\section*{Appendix: Response of a Morse chain of gold atoms}

\paragraph{Model.} A classical chain has $N$ bonds, lattice spacing $a$, fixed ends and atoms of mass $m$. The bond of stretch $r$ is a Morse potential expanded to fourth order,
\begin{equation}
V(r)=D\left(\alpha^2r^2-\alpha^3r^3+\tfrac{7}{12}\alpha^4r^4\right).
\end{equation}
Langevin baths with friction force $-m\lambda\dot q$ and temperatures $T\pm\Delta T/2$ act on the first and last moving atoms. The energy current $J$ is taken as linear in small $\Delta T$, and $\kappa=JNa/\Delta T$ is the conductivity of one chain, in W\,m/K.

The start values are $m=$ 196.97 amu (gold), $T=$ 300 K, and the assumed parameters $D=$ 0.5 eV and $\alpha=$ 1.6 \AA$^{-1}$.

\paragraph{Question.} How does $\kappa$ respond to each of these changes, made singly?
\begin{enumerate}
\item Full bond: $\alpha$ rises to an assumed 1.76 \AA$^{-1}$.
\item Full bond: $m$ falls to 107.87 amu (silver), with the bonds kept.
\item Quartic term alone: $T$ rises to 600 K.
\item Quartic term alone: $D$ falls to an assumed 0.25 eV.
\end{enumerate}
$N$, $a$ and $\lambda\tau$ stay fixed, where $\tau$ is the time unit defined next.

\paragraph{Scaling.} Measure lengths in $\ell$ and times in
\begin{equation}
\tau=\ell\sqrt{m/(k_BT)} .
\end{equation}
The equations of motion then contain only $V(\ell\rho)/(k_BT)$, with $\rho=r/\ell$, and the numbers $N$, $\lambda\tau$ and $\Delta T/T$. The current has the unit $k_BT/\tau$, so
\begin{equation}
\kappa=\frac{k_Ba}{\tau}\,F ,
\end{equation}
with $F$ dimensionless. For the full bond, let $k=2D\alpha^2$, $\ell=\sqrt{k_BT/k}$ and $\theta=k_BT/D$. Then $\tau=\sqrt{m/k}$ and
\begin{equation}
\frac{V}{k_BT}=\frac{\rho^2}{2}-\sqrt{\frac{\theta}{8}}\,\rho^3+\frac{7\theta}{48}\,\rho^4,
\qquad
\kappa=k_Ba\sqrt{\frac{k}{m}}\,F(N,\theta).
\end{equation}
At the start $\theta=$ 0.0517. For the symmetric bond $kr^2/2+\beta r^4/4$, the same step gives $\beta k_BT/k^2$ in place of $\theta$.

For a pure power $V=g|r|^n/n$ with $n\ge2$, the choice $\ell=(k_BT/g)^{1/n}$ removes every parameter from the scaled bond, and
\begin{equation}
\kappa=k_Ba\,\frac{g^{1/n}}{\sqrt m}\,(k_BT)^{1/2-1/n}F_n(N)\propto T^{1/2-1/n}.
\end{equation}
The quartic term has $n=4$ and $g=\beta=\tfrac73D\alpha^4$, hence $\kappa\propto(\beta T)^{1/4}$.

\paragraph{Reasoning.} A shorter $\tau$ means a larger $\kappa$ if $F$ is unchanged.
\begin{enumerate}
\item A larger $\alpha$ stiffens the bond and leaves $\theta$ alone: $\kappa$ rises.
\item Lighter atoms move faster on the same bonds: $\kappa$ rises.
\item Hotter atoms reach steeper parts of the quartic well: $\kappa$ rises.
\item A smaller $D$ lowers $\beta$. The stretch grows as $\beta^{-1/4}$, so the stiffness $3\beta r^2$ falls as $\beta^{1/2}$: $\kappa$ falls.
\end{enumerate}

\paragraph{Calculation.} A prime marks the changed value.

The plot below shows $\kappa'/\kappa$ against the factor by which a single parameter is changed, with $N$, $a$, $\lambda\tau$ and the other parameters of the bond and bath held fixed; $\alpha$ and $m$ are varied for the full bond, $T$ and $D$ for the quartic term alone. The conductivity follows $\alpha$ in proportion, falls with growing $m$, and rises only weakly with $T$ or $D$, which share one curve. The points mark the four changes of the question.

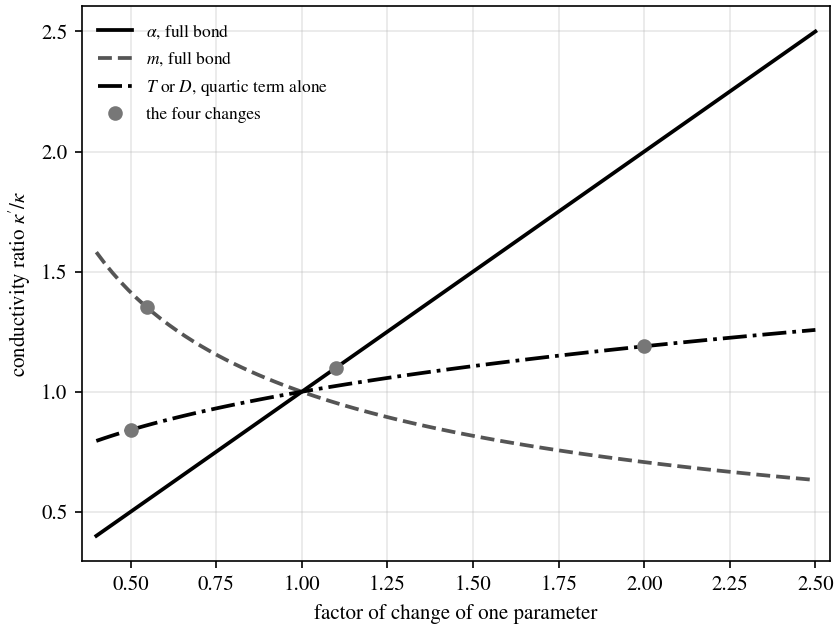

\begin{tabular}{lll}
Change & $\kappa'/\kappa$ & Effect\\
1 & $\alpha'/\alpha=$ 1.10 & rise of 10.0\%\\
2 & $(m/m')^{1/2}=$ 1.35 & rise of 35.1\%\\
3 & $(T'/T)^{1/4}=$ 1.19 & rise of 18.9\%\\
4 & $(D'/D)^{1/4}=$ 0.841 & fall of 15.9\%
\end{tabular}

For the full bond, doubling $T$ multiplies $\kappa$ by $F(N,2\theta)/F(N,\theta)$, whose sign of change the scaling leaves open. Halving $D$ instead gives the same ratio times $1/\sqrt2$, because $k$ is halved too. One computed ratio therefore settles both responses.